# The monomial integral for Kinoshita, fractional and logarithmic bases

## Premises and coordinates

Two electrons move in the field of a fixed point nucleus of charge $Z$. The treatment is nonrelativistic and uses atomic units, so that lengths (in bohr) and energies (in hartree) are pure numbers. The Hamiltonian is

$$
H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}} .
\tag{1}
$$

We consider singlet S states whose spatial function is real, depends on the three distances $r_1,r_2,r_{12}$, and is symmetric under exchange of the electrons. The Hylleraas coordinates are

$$
s=r_1+r_2,\qquad t=r_1-r_2,\qquad u=r_{12}.
\tag{2}
$$

Exchange reverses the sign of $t$, so the spatial function is even in $t$. The triangle inequality $|r_1-r_2|\le r_{12}\le r_1+r_2$ becomes $|t|\le u\le s$.

To find the volume element, let $\theta$ be the angle between $\mathbf r_1$ and $\mathbf r_2$. For an integrand that depends on the three distances, the direction of $\mathbf r_1$ contributes a factor $4\pi$ and the azimuth of $\mathbf r_2$ about $\mathbf r_1$ a factor $2\pi$. At fixed $r_1$ and $r_2$, the law of cosines $u^2=r_1^2+r_2^2-2r_1r_2\cos\theta$ gives $u\,du=r_1r_2\sin\theta\,d\theta$. Hence

$$
d^3r_1\,d^3r_2\;\to\;8\pi^2r_1r_2\,u\,dr_1\,dr_2\,du=\pi^2u\,(s^2-t^2)\,ds\,du\,dt ,
$$

where $r_1r_2=(s^2-t^2)/4$ and $dr_1\,dr_2=\tfrac12\,ds\,dt$ have been used. If the integrand $F$ is even in $t$, the half range $t\ge0$ may be taken twice:

$$
\int F\,d^3r_1\,d^3r_2=2\pi^2\int_\Omega w\,F\,d\tau,\qquad w=u\,(s^2-t^2).
\tag{3}
$$

Here $\Omega$ is the wedge $0\le t\le u\le s<\infty$ and $d\tau=ds\,du\,dt$. The weight $w$ is not included in $d\tau$. The factor $2\pi^2$ cancels from every energy and is left out of the matrix elements below.

## The energy in Hylleraas coordinates

We use the kinetic energy in its first-derivative form, the integral of $\tfrac12(|\nabla_1f|^2+|\nabla_2f|^2)$. Let subscripts $s,t,u$ denote partial derivatives, and let $\hat{\mathbf u}=(\mathbf r_1-\mathbf r_2)/u$. The chain rule gives

$$
\nabla_1f=(f_s+f_t)\,\hat{\mathbf r}_1+f_u\,\hat{\mathbf u},\qquad
\nabla_2f=(f_s-f_t)\,\hat{\mathbf r}_2-f_u\,\hat{\mathbf u}.
$$

Since $r_1^2-r_2^2=st$, the law of cosines yields

$$
\hat{\mathbf r}_1\cdot\hat{\mathbf u}=\frac{u^2+st}{u(s+t)},\qquad
-\hat{\mathbf r}_2\cdot\hat{\mathbf u}=\frac{u^2-st}{u(s-t)} .
$$

Square the two gradients, add them and multiply by $w/2$. The denominators cancel, and the cross terms are collected with

$$
(u^2+st)(s-t)+(u^2-st)(s+t)=2s(u^2-t^2),
$$

$$
(u^2+st)(s-t)-(u^2-st)(s+t)=2t(s^2-u^2).
$$

The potential energy is $-4Zs/(s^2-t^2)+1/u$, and its denominators also cancel against $w$. For two functions $f$ and $g$, both even in $t$, the overlap, potential and kinetic elements are therefore

$$
S=\int_\Omega w\,fg\,d\tau,\qquad
V=\int_\Omega (s^2-t^2-4Zsu)\,fg\,d\tau,
\tag{4}
$$

$$
\begin{aligned}
T=\int_\Omega\big[\,&w\,(f_sg_s+f_tg_t+f_ug_u)+s(u^2-t^2)(f_sg_u+f_ug_s)\\
&+t(s^2-u^2)(f_tg_u+f_ug_t)\big]\,d\tau .
\end{aligned}
\tag{5}
$$

Each integrand is even in $t$, as Eq. (3) requires.

Expand a trial function as $\Psi=\sum_iC_if_i$ in linearly independent functions that are square integrable and have square-integrable gradients. Making the energy stationary with respect to the coefficients gives

$$
(\mathbf T+\mathbf V)\,\mathbf C=E\,\mathbf S\,\mathbf C .
\tag{6}
$$

By the Rayleigh–Ritz theorem, the lowest root is an upper bound to the ground-state energy of $H$, and it does not rise when a function is added to the basis.

Now take each $f_i$ to be $e^{-\zeta s}$ times a product of powers of $s$, $u$ and $t$, with a common exponent $\zeta>0$. Differentiation turns such a function into a sum of functions of the same kind, and the coefficients in Eqs. (4) and (5) are polynomials. Every matrix element is then a finite sum of integrals of one type, with $k=2\zeta$.

## The monomial integral

For real $l,m,n$ and $k>0$, define

$$
I(l,m,n)=\int_0^\infty ds\int_0^s du\int_0^u dt\;e^{-ks}\,s^l\,u^m\,t^n .
\tag{7}
$$

The limits are nested, but they become independent in the variables

$$
x=\frac us,\qquad y=\frac tu,\qquad\text{that is,}\qquad u=sx,\quad t=sxy .
$$

These map the interior of $\Omega$ one to one onto $0<s<\infty$, $0<x<1$, $0<y<1$. The Jacobian matrix of $(s,u,t)$ with respect to $(s,x,y)$ is triangular, with diagonal entries $1$, $s$ and $sx$. Thus

$$
d\tau=s^2x\,ds\,dx\,dy,\qquad s^lu^mt^n=s^{l+m+n}\,x^{m+n}\,y^n .
$$

The integrand is nonnegative, so by Tonelli's theorem the integral equals the product of three one-dimensional integrals, whether they are finite or not:

$$
I(l,m,n)=\int_0^\infty e^{-ks}s^{l+m+n+2}\,ds\;\int_0^1x^{m+n+1}\,dx\;\int_0^1y^n\,dy .
\tag{8}
$$

The last factor equals $1/(n+1)$ for $n>-1$ and diverges otherwise. The middle factor equals $1/(m+n+2)$ for $m+n>-2$ and diverges otherwise. In the first factor, the substitution $v=ks$ produces Euler's integral for $\Gamma(l+m+n+3)$, divided by $k^{l+m+n+3}$. It converges at infinity for any power because $k>0$, and at the origin for $l+m+n>-3$. Multiplying the three factors gives

$$
\boxed{\,I(l,m,n)=\frac{\Gamma(l+m+n+3)}{(n+1)(m+n+2)\,k^{\,l+m+n+3}}\,}
\tag{9}
$$

under the conditions

$$
n>-1,\qquad m+n>-2,\qquad l+m+n>-3 .
\tag{10}
$$

All three factors in Eq. (8) are positive, so a divergence of one cannot be compensated by another. The conditions (10) are therefore necessary as well as sufficient. Outside them the right side of Eq. (9) may be finite, but it does not represent the integral.

Each condition belongs to one limiting configuration. The first controls $y\to0$, where the electrons are equally far from the nucleus. The second controls $x\to0$, where the electrons meet; $t$ vanishes together with $u$ there, so the sum $m+n$ enters. The third controls $s\to0$, where both electrons reach the nucleus and all three coordinates vanish together. No step assumed that the exponents are integers, or that $l$ and $m$ are separately nonnegative.

## Kinoshita terms and fractional powers

A Kinoshita term is a product of powers of the variables that factorize the integral:

$$
s^\lambda\Big(\frac us\Big)^{\mu}\Big(\frac tu\Big)^{\nu}=s^{\lambda-\mu}\,u^{\mu-\nu}\,t^{\nu}.
\tag{11}
$$

It is the monomial with $l=\lambda-\mu$, $m=\mu-\nu$, $n=\nu$, so that $l+m+n=\lambda$ and $m+n=\mu$. The Hylleraas monomials, with nonnegative integers $l,m,n$, are the terms with $\lambda\ge\mu\ge\nu\ge0$. The Kinoshita basis drops this ordering and thereby admits negative powers of $s$ and $u$. Substitution in Eq. (9) gives

$$
K(\lambda,\mu,\nu)\equiv\int_\Omega e^{-ks}s^\lambda x^\mu y^\nu\,d\tau
=\frac{\Gamma(\lambda+3)}{(\nu+1)(\mu+2)\,k^{\lambda+3}},
\tag{12}
$$

valid for $\lambda>-3$, $\mu>-2$, $\nu>-1$. Each index now occurs in a factor and in a condition of its own. For integer $\lambda\ge-2$,

$$
K(\lambda,\mu,\nu)=\frac{(\lambda+2)!}{(\nu+1)(\mu+2)\,k^{\lambda+3}} .
\tag{13}
$$

A fractional power of $s$ changes $\lambda$ and leaves $\mu$ and $\nu$ as they are. It therefore affects the gamma function and the power of $k$, while the two linear denominators are unchanged. For the half-integer powers of the Schwartz basis, the recurrence $\Gamma(z+1)=z\Gamma(z)$ and the value $\Gamma(\tfrac12)=\sqrt\pi$ give

$$
\Gamma\big(j+\tfrac12\big)=\frac{(2j)!}{4^j\,j!}\sqrt\pi,\qquad j=0,1,2,\dots
\tag{14}
$$

At $k=1$ and with integer $\mu$ and $\nu$, the integral is thus a rational number for integer $\lambda$ and a rational multiple of $\sqrt\pi$ for half-integer $\lambda$.

## Logarithmic factors

Since $\partial s^l/\partial l=s^l\ln s$, logarithms can be generated by differentiating with respect to an exponent. To justify differentiation under the integral sign, note that for any $\varepsilon>0$ and any integer $p\ge0$ there is a constant $B$ such that

$$
|\ln v|^p\le B\,(v^\varepsilon+v^{-\varepsilon})\qquad\text{for all }v>0 .
$$

The inequalities (10) are strict, so they remain true when the exponents are shifted by sufficiently small amounts. Near any admissible set of exponents, each derivative of the integrand is therefore bounded by a fixed sum of integrable terms of the form (7). The dominated convergence theorem then permits differentiation to any order, and logarithmic factors leave the conditions (10) sufficient.

Let $\psi(z)=\Gamma'(z)/\Gamma(z)$ be the digamma function, and abbreviate

$$
D(z)=\psi(z)-\ln k,\qquad z=l+m+n+3=\lambda+3 .
$$

The logarithm of Eq. (9) is $\ln\Gamma(z)-z\ln k-\ln(n+1)-\ln(m+n+2)$. Its derivatives with respect to $l$, $m$ and $n$, multiplied by $I$, give

$$
\begin{aligned}
\int_\Omega e^{-ks}s^lu^mt^n\ln s\,d\tau&=I\,D(z),\\
\int_\Omega e^{-ks}s^lu^mt^n\ln u\,d\tau&=I\Big[D(z)-\frac1{m+n+2}\Big],\\
\int_\Omega e^{-ks}s^lu^mt^n\ln t\,d\tau&=I\Big[D(z)-\frac1{m+n+2}-\frac1{n+1}\Big].
\end{aligned}
\tag{15}
$$

For higher powers of $\ln s$, write $\partial^pI/\partial l^p=I\,P_p(z)$. One more differentiation gives the recurrence $P_{p+1}=DP_p+dP_p/dz$, starting from $P_0=1$. Because $dD/dz=\psi'$,

$$
P_1=D,\qquad P_2=D^2+\psi',\qquad P_3=D^3+3D\psi'+\psi'' .
\tag{16}
$$

In Kinoshita's indices the three derivatives act on separate factors of Eq. (12). Taking $p$ derivatives with respect to $\lambda$, $q$ with respect to $\mu$ and $q'$ with respect to $\nu$ gives

$$
\int_\Omega e^{-ks}s^\lambda x^\mu y^\nu(\ln s)^p(\ln x)^q(\ln y)^{q'}d\tau
=K\,P_p(\lambda+3)\,\frac{(-1)^{q+q'}\,q!\,q'!}{(\mu+2)^q(\nu+1)^{q'}} .
\tag{17}
$$

For integer and half-integer powers, the digamma values are finite sums. They follow from $\psi(z+1)=\psi(z)+1/z$ together with $\psi(1)=-\gamma_E$ and $\psi(\tfrac12)=-\gamma_E-2\ln2$, where $\gamma_E$ is Euler's constant:

$$
\psi(j+1)=-\gamma_E+\sum_{i=1}^j\frac1i,\qquad
\psi\big(j+\tfrac12\big)=-\gamma_E-2\ln2+\sum_{i=1}^j\frac2{2i-1}.
$$

## Matrix elements

Take the basis functions

$$
f_i=e^{-\zeta s}\,s^{l_i}u^{m_i}t^{n_i},\qquad \lambda_i\ge0,\quad\mu_i\ge0,\quad n_i=0,2,4,\dots,
\tag{18}
$$

where $\lambda_i=l_i+m_i+n_i$ and $\mu_i=m_i+n_i$ need not be integers. Their derivatives with respect to $s$, $u$ and $t$ are $f_i$ multiplied by $l_i/s-\zeta$, $m_i/u$ and $n_i/t$, respectively. For a pair of functions, put

$$
L=l_i+l_j,\qquad M=m_i+m_j,\qquad N=n_i+n_j,
$$

and write $[a,b,c]=I(L+a,M+b,N+c)$, evaluated at $k=2\zeta$. A factor $s^au^bt^c$ multiplying $f_if_j$ in an integrand then produces the bracket $[a,b,c]$. Reading Eqs. (4) and (5) term by term gives

$$
S_{ij}=[2,1,0]-[0,1,2],\qquad
V_{ij}=[2,0,0]-[0,0,2]-4Z\,[1,1,0],
\tag{19}
$$

$$
\begin{aligned}
T_{ij}={}&\zeta^2S_{ij}-\zeta L\big([1,1,0]-[-1,1,2]\big)+l_il_j\big([0,1,0]-[-2,1,2]\big)\\
&+m_im_j\big([2,-1,0]-[0,-1,2]\big)+n_in_j\big([2,1,-2]-[0,1,0]\big)\\
&+(m_il_j+m_jl_i)\big([0,1,0]-[0,-1,2]\big)-\zeta M\big([1,1,0]-[1,-1,2]\big)\\
&+(m_in_j+m_jn_i)\big([2,-1,0]-[0,1,0]\big).
\end{aligned}
\tag{20}
$$

A term whose coefficient vanishes is absent from the integrand and is to be omitted.

Every remaining bracket satisfies the conditions (10). The premises in Eq. (18) give $L+M+N\ge0$ and $M+N\ge0$, while each bracket has $a+b+c\ge1$ and $b+c\ge-1$; this settles the second and third conditions. The one bracket with negative $c$ is $[2,1,-2]$. It occurs when $n_in_j\ne0$, in which case $N\ge4$, so the first condition holds as well. The functions (18) are bounded, because $x\le1$ and $|y|\le1$, and they are smooth away from the sets of codimension three on which $r_1$, $r_2$ or $u$ vanishes. With $S_{ii}$ and $T_{ii}$ finite, they are admissible in Eq. (6).

### Functions independent of $t$

For $n_i=n_j=0$, define

$$
G_\sigma=\frac{\Gamma(L+M+\sigma)}{k^{L+M+\sigma}},\qquad
A(M)=\frac1{M+3}-\frac1{3(M+5)} .
$$

Equation (9) becomes $[a,b,c]=G_{a+b+c+3}/[(c+1)(M+b+c+2)]$, and Eqs. (19) and (20) reduce to

$$
S_{ij}=A(M)\,G_6,\qquad V_{ij}=\Big[A(M-1)-\frac{4Z}{M+3}\Big]G_5,
\tag{21}
$$

$$
\begin{aligned}
T_{ij}={}&A(M)\big[\zeta^2G_6-\zeta LG_5+l_il_jG_4\big]+m_im_jA(M-2)\,G_4\\
&+\frac{2}{3(M+3)}\big[(m_il_j+m_jl_i)\,G_4-\zeta MG_5\big].
\end{aligned}
\tag{22}
$$

The function $f_j\ln s$ is $\partial f_j/\partial l_j$, so its matrix elements with $f_i$ follow by differentiating these expressions with respect to $l_j$ at fixed $l_i$. The derivative acts on the explicit coefficients as well as on the gamma functions. For example, when $m_i=m_j=0$, we have $A(0)=\tfrac4{15}$ and $\partial G_\sigma/\partial l_j=G_\sigma D_\sigma$ with $D_\sigma=D(L+\sigma)$. The kinetic element between $f_i$ and $f_j\ln s$ is then

$$
\frac{\partial T_{ij}}{\partial l_j}=\tfrac4{15}\big[\zeta^2G_6D_6-\zeta G_5(1+LD_5)+l_iG_4(1+l_jD_4)\big].
\tag{23}
$$

### Functions of $s$ alone

When $m_i=m_j=0$ as well, $A(-1)=\tfrac5{12}$ gives $V_{ij}=-\tfrac43\zeta_0G_5$, where

$$
\zeta_0=Z-\tfrac5{16}.
$$

We take $Z\ge1$, so that $\zeta_0>0$. The recurrence of the gamma function reads $2\zeta G_6=(L+5)G_5$. Using it in Eqs. (21) and (22), we find

$$
T_{ij}+V_{ij}+\zeta^2S_{ij}=\tfrac43(\zeta-\zeta_0)\,G_5+\tfrac4{15}\,l_il_j\,G_4 .
\tag{24}
$$

For the single function $e^{-\zeta s}$, this gives $E=\zeta^2-2\zeta\zeta_0$, with minimum $E_0=-\zeta_0^2$ at $\zeta=\zeta_0$. At that exponent the first term on the right of Eq. (24) vanishes for every pair. Writing $G_4$ as Euler's integral, we obtain for any coefficients

$$
\sum_{ij}C_iC_j\,(T_{ij}+V_{ij}-E_0S_{ij})
=\tfrac4{15}\int_0^\infty s^3e^{-ks}\Big(\sum_iC_i\,l_i\,s^{l_i}\Big)^2ds\ \ge\ 0 .
\tag{25}
$$

Thus no combination of nonnegative powers of $s$, integer or fractional, multiplying $e^{-\zeta_0s}$ has an energy below $E_0$. To lower the energy at this exponent, a term such as $s^{1/2}$ must be accompanied by a function of $u$ or $t$.

### Scaling

Replace $f_i$ by $\chi_i=k^{\lambda_i}f_i$, which depends on the coordinates through $ks$, $ku$ and $kt$. By Eq. (9), the overlap, potential and kinetic elements of these functions are proportional to $k^{-6}$, $k^{-5}$ and $k^{-4}$. Let a hat mark their values at $k=1$, that is, at $\zeta=\tfrac12$. Multiplying Eq. (6) by $k^6$ gives

$$
\big(k^2\,\hat{\mathbf T}+k\,\hat{\mathbf V}\big)\,\mathbf C=E\,\hat{\mathbf S}\,\mathbf C ,
\tag{26}
$$

so one evaluation of the matrices serves for all exponents.

## Illustration: the term $s^{1/2}$ for Be²⁺

For Be²⁺ the nuclear charge is $Z=4$. Take the three functions

$$
\chi_1=e^{-ks/2},\qquad\chi_2=ku\,e^{-ks/2},\qquad\chi_3=(ks)^{1/2}e^{-ks/2},
$$

whose exponents $(l,m)$ are $(0,0)$, $(0,1)$ and $(\tfrac12,0)$. For the pair $\chi_2,\chi_3$ we have $L=\tfrac12$, $M=1$ and $A(1)=\tfrac7{36}$. Equations (21) and (22) then give

$$
\hat S_{23}=\tfrac7{36}\,\Gamma\big(\tfrac{15}2\big),\qquad
\hat V_{23}=\big(\tfrac4{15}-Z\big)\,\Gamma\big(\tfrac{13}2\big),
$$

$$
\hat T_{23}=\tfrac7{36}\cdot\tfrac14\Big[\Gamma\big(\tfrac{15}2\big)-\Gamma\big(\tfrac{13}2\big)\Big]
+\tfrac1{12}\Big[\Gamma\big(\tfrac{11}2\big)-\Gamma\big(\tfrac{13}2\big)\Big].
$$

By Eq. (14), these and the elements of the pair $\chi_1,\chi_3$ are rational multiples of $\sqrt\pi$. The others are rational, including those of $\chi_3$ with itself, where the two half powers combine to an integer power. The full set is:

| $ij$ | $\hat S_{ij}$ | $\hat T_{ij}$ | $\hat V_{ij}$ |
|---|---|---|---|
| 11 | 32.0000 | 8.0000 | -118.0000 |
| 12 | 140.0000 | 25.0000 | -448.0000 |
| 22 | 768.0000 | 128.0000 | -2164.0000 |
| 13 | 76.7694 | 15.7028 | -257.3520 |
| 23 | 363.8550 | 57.3408 | -1074.7717 |
| 33 | 192.0000 | 33.6000 | -590.0000 |

We solve Eq. (26) at two exponents. The first is $\zeta_0=3.6875$, the optimum for $\chi_1$ alone. The second is $\zeta_1=3.8592$, which minimizes the lowest root for the pair $\chi_1,\chi_2$ over $3\le\zeta\le5$. The lowest roots, each an upper bound to the ground-state energy of the Hamiltonian (1), are:

| Basis | $E$ at $\zeta_0$ (hartree) | $E$ at $\zeta_1$ (hartree) |
|---|---|---|
| $\chi_1$ | -13.597656 | -13.568182 |
| $\chi_1,\chi_3$ | -13.597656 | -13.595593 |
| $\chi_1,\chi_2$ | -13.626144 | -13.644052 |
| $\chi_1,\chi_2,\chi_3$ | -13.642120 | -13.644057 |

At $\zeta_0$ the first two rows agree, as Eq. (25) requires. In the matrix $k^2\hat{\mathbf T}+k\hat{\mathbf V}-E_0\hat{\mathbf S}$, the element joining $\chi_3$ to $\chi_1$ vanishes by Eq. (24), whereas the element joining it to $\chi_2$ is 139.9 hartree. Through this coupling, the half-integer term lowers the energy of the pair $\chi_1,\chi_2$ by 0.0160 hartree. With the leading coefficient set to one, the resulting function is

$$
\Psi=e^{-\zeta_0s}\big(1+0.2404\,u-0.2416\,s^{1/2}\big).
$$

The positive coefficient of $u$ raises the amplitude as the electrons separate at fixed $s$. The negative coefficient of $s^{1/2}$ reduces the bracket as $s$ grows at fixed $u$, and so acts in the same direction as increasing the exponent from $\zeta_0$ to $\zeta_1$.

The energies measure how far the two changes can replace each other. At $\zeta_0$, adding $\chi_3$ yields 89.2 percent of the lowering obtained by moving the pair $\chi_1,\chi_2$ to $\zeta_1$. Once the exponent is $\zeta_1$, adding $\chi_3$ lowers the energy by 4.5 × 10⁻⁶ hartree, less than a hundredth of its effect at $\zeta_0$. In this three-function basis for Be²⁺, the term $s^{1/2}$ thus supplies at the fixed exponent $\zeta_0$ most of the energy that is otherwise gained by reoptimizing the exponent.

Solving Eq. (26) over a range of exponents shows how $s^{1/2}$ stands in for a change of $\zeta$: the curves are the lowest roots for $\chi_1$ and for the two pairs at $Z=4$, and the points are the three-function roots at $\zeta_0$ and $\zeta_1$. The curve for $\chi_1,\chi_3$ is much flatter than the parabola for $\chi_1$ alone and touches it at $\zeta_0$, as Eq. (25) requires. The three-function point at $\zeta_0$ already lies close to the minimum energy of the pair $\chi_1,\chi_2$, while the point at $\zeta_1$ cannot be distinguished from that minimum on this scale.

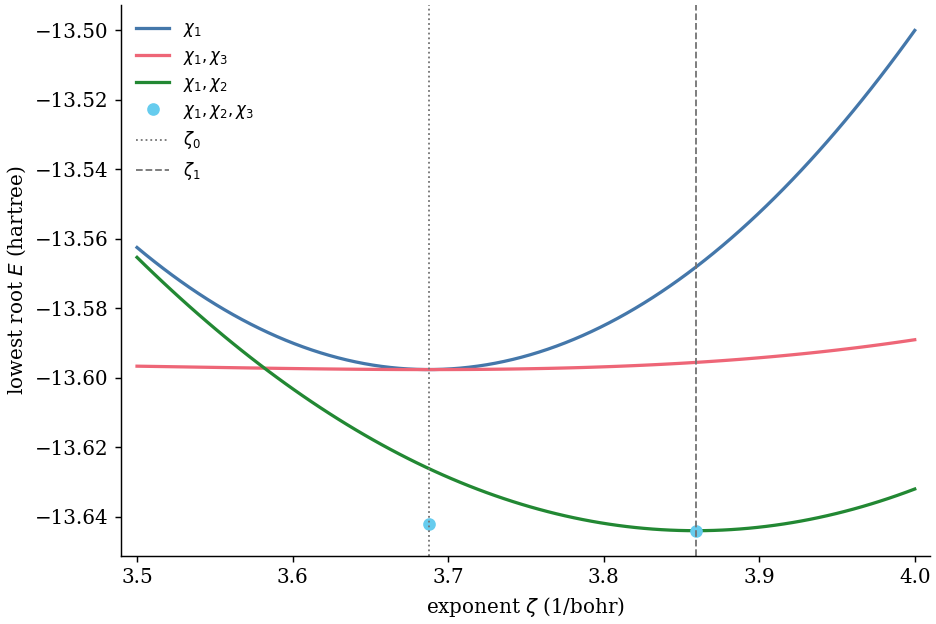

